## Supersaturation window for selective deposition

### Result

A solid deposits from a gas at temperature $T$ and supersaturation $S>1$ on two substrates, a seed (index 1) and a mask (index 2). The smallest nucleation rate that counts as detectable is $J_c$, in nuclei per area and time. On a substrate with contact angle $\theta$ and rate prefactor $J_0>J_c$, the rate reaches $J_c$ at the threshold $S_c$ given by

$$
\ln S_c=\left[\frac{16\pi\gamma^3v^2f(\theta)}{3(kT)^3\ln(J_0/J_c)}\right]^{1/2},\qquad
f(\theta)=\frac{(2+\cos\theta)(1-\cos\theta)^2}{4}.
$$

Here $\gamma$ is the surface energy between deposit and gas, $v$ the volume of one formula unit of the deposit, and $k$ the Boltzmann constant. Deposition is selective, with a detectable rate on the seed and a rate below $J_c$ on the mask, for

$$
S_{c1}\le S<S_{c2}.
$$

For equal prefactors the logarithms of the thresholds, not the thresholds themselves, stand in the ratio of $\sqrt f$:

$$
\frac{\ln S_{c1}}{\ln S_{c2}}=\sqrt{\frac{f(\theta_1)}{f(\theta_2)}},\qquad
S_{c2}=S_{c1}^{\sqrt{f(\theta_2)/f(\theta_1)}} .
$$

The window is then open if and only if $\theta_1<\theta_2$.

### Premises and conventions

1. The deposit is GaN, formed by
$$\mathrm{GaCl(g)+NH_3(g)\rightleftharpoons GaN(s)+HCl(g)+H_2(g)} .$$
The gas is ideal and so large that a nucleus leaves its composition unchanged. Temperature and total pressure $p$ are constant, and both substrates see the same partial pressures.
2. The deposit is incompressible and free of strain, and $\gamma$ is the same for all orientations of its surface. The substrate is flat, rigid and inert. The contact line carries no energy of its own.
3. A nucleus is a spherical cap. The substrate has energy $\gamma_{sg}$ per area against the gas and $\gamma_{sd}$ against the deposit. The angle $\theta$ is defined by
$$\cos\theta=m,\qquad m=\frac{\gamma_{sg}-\gamma_{sd}}{\gamma},\qquad -1<m<1 .$$
Step 3 proves that the cap meets the substrate at this angle, measured through the deposit.
4. The nucleation rate is $J=J_0\exp(-W^*/kT)$, where $W^*$ is the lowest barrier of reversible work on the way to a growing nucleus. The prefactor $J_0$ belongs to the substrate and does not depend on $S$. Nuclei form independently of one another.

### Proof

**Step 1: driving force.** The chemical potential of an ideal gas species is $\mu_i=\mu_i^\circ+kT\ln(p_i/p^\circ)$ per molecule, with standard pressure $p^\circ$. Let $\mu_s(T,p)$ be the chemical potential of bulk GaN per formula unit. The Gibbs energy released when one unit forms is

$$
\Delta\mu=\mu_{\mathrm{GaCl}}+\mu_{\mathrm{NH_3}}-\mu_{\mathrm{HCl}}-\mu_{\mathrm{H_2}}-\mu_s .
$$

Define the equilibrium constant $K$ at $T$ and $p$ by

$$
kT\ln K=\mu^\circ_{\mathrm{GaCl}}+\mu^\circ_{\mathrm{NH_3}}-\mu^\circ_{\mathrm{HCl}}-\mu^\circ_{\mathrm{H_2}}-\mu_s(T,p).
$$

Two gas molecules stand on each side of the reaction, so $p^\circ$ cancels in the pressure terms, and

$$
\Delta\mu=kT\ln S,\qquad
S=K\,\frac{p_{\mathrm{GaCl}}\,p_{\mathrm{NH_3}}}{p_{\mathrm{HCl}}\,p_{\mathrm{H_2}}} .
$$

Equilibrium with bulk GaN is $S=1$.

**Step 2: work of forming a cap.** The Helmholtz energy per unit of an incompressible solid does not depend on the pressure inside it. The bulk part of the Gibbs energy of a cap with $n$ units, taken at the outer pressure $p$, is therefore $n\mu_s(T,p)$. Together with the change in the gas it contributes $-n\Delta\mu$. The cap also creates a curved surface of area $A_c$ and replaces the gas interface of the substrate by a deposit interface over the base area $A_b$. With $n=V/v$ for a cap of volume $V$,

$$
W=-\frac{V}{v}\,\Delta\mu+E,\qquad
E=\gamma A_c+(\gamma_{sd}-\gamma_{sg})A_b=\gamma\,(A_c-mA_b).
$$

**Step 3: best shape at fixed volume.** Let the cap have height $h$, base radius $a$ and sphere radius $r$. The base circle lies on the sphere, so $a^2=h(2r-h)$. The curved area is

$$
A_c=2\pi rh=\pi(a^2+h^2),
$$

and the base area is $A_b=\pi a^2$. Slices parallel to the base give the volume

$$
V=\int_{r-h}^{r}\pi(r^2-z^2)\,dz=\frac{\pi h^2(3r-h)}{3}=\frac{\pi h(3a^2+h^2)}{6}.
$$

The last form yields $a^2=\frac{2}{\pi h}V-\frac{h^2}{3}$. Insertion into $E=\pi\gamma[(1-m)a^2+h^2]$ leaves a function of $h$ at fixed $V$:

$$
\frac{E}{\pi\gamma}=\frac{2(1-m)V}{\pi h}+\frac{(2+m)h^2}{3}.
$$

Both coefficients are positive because $-1<m<1$. Each term is strictly convex for $h>0$, so there is one minimum. Setting the derivative to zero gives

$$
h^3=\frac{3(1-m)V}{\pi(2+m)} .
$$

This height is admissible. The condition $a^2>0$ reads $\pi h^3/6<V$, that is $2(2+m)>1-m$, which holds for $m>-1$.

Now insert $V=\pi h^2(3r-h)/3$ into the condition for the minimum:

$$
\frac{3r-h}{h}=\frac{2+m}{1-m}
\quad\Longrightarrow\quad
\frac{3r}{h}=\frac{3}{1-m}
\quad\Longrightarrow\quad
h=r(1-m).
$$

A cap that meets the plane at an angle $\varphi$ has height $r(1-\cos\varphi)$. Hence $\cos\varphi=m=\cos\theta$, which is Young's law.

At the minimum, $2(1-m)V/(\pi h)=2(2+m)h^2/3$. The two terms of $E$ therefore add up to

$$
E=\pi\gamma(2+m)h^2=\pi\gamma r^2(2+m)(1-m)^2=4\pi r^2\gamma f(\theta).
$$

The volume becomes

$$
V=\frac{\pi h^3(2+m)}{3(1-m)}=\frac{\pi r^3(2+m)(1-m)^2}{3}=\frac{4\pi r^3}{3}f(\theta).
$$

Surface energy and volume thus carry the same factor $f$ relative to a full sphere of radius $r$.

**Step 4: barrier.** With the best shape at each volume, the work is

$$
W(r)=f(\theta)\left[4\pi r^2\gamma-\frac{4\pi r^3}{3}\frac{kT\ln S}{v}\right].
$$

Its derivative is

$$
\frac{dW}{dr}=4\pi r f(\theta)\left[2\gamma-\frac{kT\ln S}{v}\,r\right].
$$

For $S>1$ it is positive below, and negative above, the critical radius

$$
r^*=\frac{2\gamma v}{kT\ln S}.
$$

The critical radius does not contain $\theta$. At $r^*$ the volume term equals two thirds of the surface term, so that

$$
W^*=\frac{4\pi}{3}\gamma r^{*2}f(\theta)=\frac{16\pi\gamma^3v^2f(\theta)}{3(kT\ln S)^2}.
$$

This is the lowest barrier. Growth from zero volume to a volume above $V(r^*)$ must pass through $V(r^*)$, where every cap costs at least $W^*$ by Step 3. The sequence of best shapes does not exceed $W^*$ anywhere.

**Step 5: threshold.** Define

$$
B=\frac{16\pi\gamma^3v^2}{3(kT)^3},\qquad L=\ln\frac{J_0}{J_c}>0 .
$$

Premise 4 then reads

$$
\ln J=\ln J_0-\frac{B f(\theta)}{(\ln S)^2}.
$$

For $S>1$ the rate rises strictly with $S$. It tends to zero as $S\to1$ and to $J_0>J_c$ as $S\to\infty$, so it passes $J_c$ once. Setting $J=J_c$ gives $Bf/(\ln S_c)^2=L$. Since $\ln S_c>0$, the positive root applies:

$$
\ln S_c=\sqrt{\frac{Bf(\theta)}{L}} .
$$

This is the stated threshold.

**Step 6: window.** Because $J$ rises with $S$, the condition $J_1\ge J_c$ means $S\ge S_{c1}$, and $J_2<J_c$ means $S<S_{c2}$. Both hold in the stated interval. For prefactors that may differ, with $L_i=\ln(J_{0i}/J_c)$,

$$
\frac{\ln S_{c1}}{\ln S_{c2}}=\sqrt{\frac{f(\theta_1)\,L_2}{f(\theta_2)\,L_1}},
$$

and the window is open if and only if $f(\theta_1)/L_1<f(\theta_2)/L_2$. For $L_1=L_2$ the ratio reduces to $\sqrt{f(\theta_1)/f(\theta_2)}$. Differentiation of $f=(2-3\cos\theta+\cos^3\theta)/4$ gives

$$
\frac{df}{d\theta}=\frac34\sin^3\theta>0\qquad(0<\theta<\pi),
$$

so the condition becomes $\theta_1<\theta_2$. This completes the proof.

### Consequences

**Size of the critical nucleus.** From $\Delta\mu/v=2\gamma/r^*$ and the volume in Step 3, the number $n^*=V(r^*)/v$ satisfies $W^*=n^*\Delta\mu/2$. At threshold $W^*=LkT$, hence

$$
n_c=2\,\frac{L}{\ln S_c}.
$$

For equal prefactors, the substrate with the higher threshold has the smaller critical nucleus at its threshold.

**Sensitivity.** At fixed $T$, $v$, $\theta$ and $L$, $\ln S_c$ is proportional to $\gamma^{3/2}$. At fixed $B$ and $\theta$,

$$
\frac{\partial\ln S_c}{\partial\ln J_0}=-\frac12\,\frac{\ln S_c}{L}.
$$

A larger prefactor on the mask therefore lowers the upper edge of the window.

**GaCl pressure.** With the other partial pressures at the surface held fixed, Step 1 gives

$$
p_{\mathrm{GaCl}}=S\,p_{\mathrm{eq}},\qquad
p_{\mathrm{eq}}=\frac{p_{\mathrm{HCl}}\,p_{\mathrm{H_2}}}{K\,p_{\mathrm{NH_3}}} .
$$

The window in $S$ becomes a window in GaCl pressure, with both edges multiplied by $p_{\mathrm{eq}}$.

### Numerical illustration: GaN on AlN with an SiO₂ mask

The model has an AlN seed and an SiO₂ mask with equal prefactors. The parameters marked as assumed define the model, and the results below belong to it.

| Quantity | Value | Status |
|---|---:|---|
| Temperature $T$ | 1300 K | given |
| Surface energy $\gamma$ | 1.0 J/m² | assumed |
| Volume per GaN unit $v$ | 0.023 nm³ | assumed |
| Contact angle on AlN, $\theta_1$ | 40° | assumed |
| Contact angle on SiO₂, $\theta_2$ | 110° | assumed |
| Prefactor $J_0$ | 10²² cm⁻² s⁻¹ | assumed |
| Detectable rate $J_c$ | 10⁴ cm⁻² s⁻¹ | given |
| Equilibrium constant $K$ | 1 | assumed |
| $p_{\mathrm{NH_3}}$ | 20 kPa | given |
| $p_{\mathrm{H_2}}$ | 50 kPa | given |
| $p_{\mathrm{HCl}}$ | 10 Pa | given |

The common quantities are $B=$ 1530, $L=$ 41.4 and $p_{\mathrm{eq}}=$ 25 Pa. The formulas above then give:

| Quantity | AlN seed | SiO₂ mask |
|---|---:|---:|
| $f(\theta)$ | 0.0379 | 0.747 |
| $\ln S_c$ | 1.18 | 5.25 |
| $S_c$ | 3.26 | 191 |
| $r^*$ at threshold (nm) | 2.17 | 0.488 |
| $n_c$ | 70.1 | 15.8 |
| GaCl pressure at threshold (Pa) | 81.6 | 4790 |

The ratio of the logarithms is 0.225, equal to $\sqrt{f(\theta_1)/f(\theta_2)}$. The selective window of the model runs from 81.6 Pa to 4790 Pa of GaCl.

A GaCl pressure of 200 Pa corresponds to $S=$ 8. The barrier is then 13.4 $kT$ on AlN, below $LkT$, and 265 $kT$ on SiO₂, above $LkT$. The point lies inside the window.

Between the two threshold pressures, the barrier on AlN lies below $LkT$ while the barrier on SiO₂ still lies above it. The curves show $W^*/kT$ on both substrates against the GaCl pressure, at $T=$ 1300 K and with all other parameters fixed at the values in the first table. Each barrier falls as the pressure rises, and its crossing with $L$ marks one edge of the selective window.

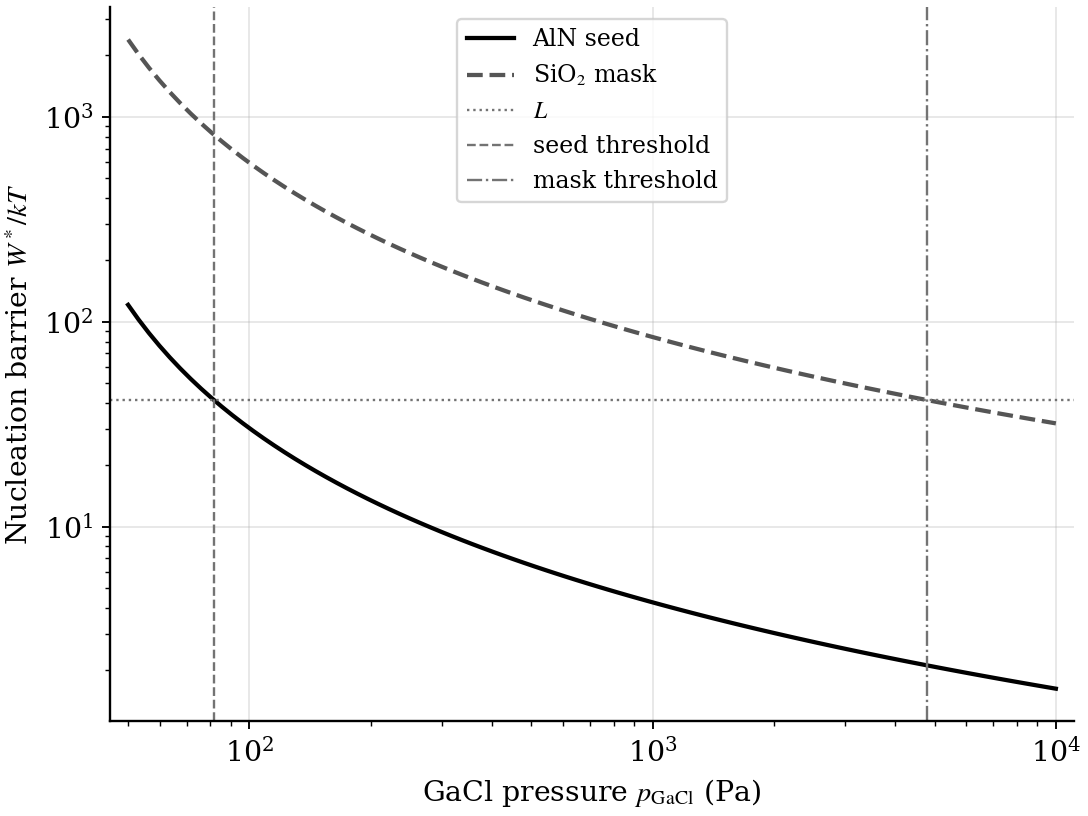

If $\gamma$ is multiplied by 1.1 while the angles and all other inputs stay fixed, the thresholds move to $S_{c1}=$ 3.92 and $S_{c2}=$ 429. Both edges rise, while the ratio of their logarithms stays the same.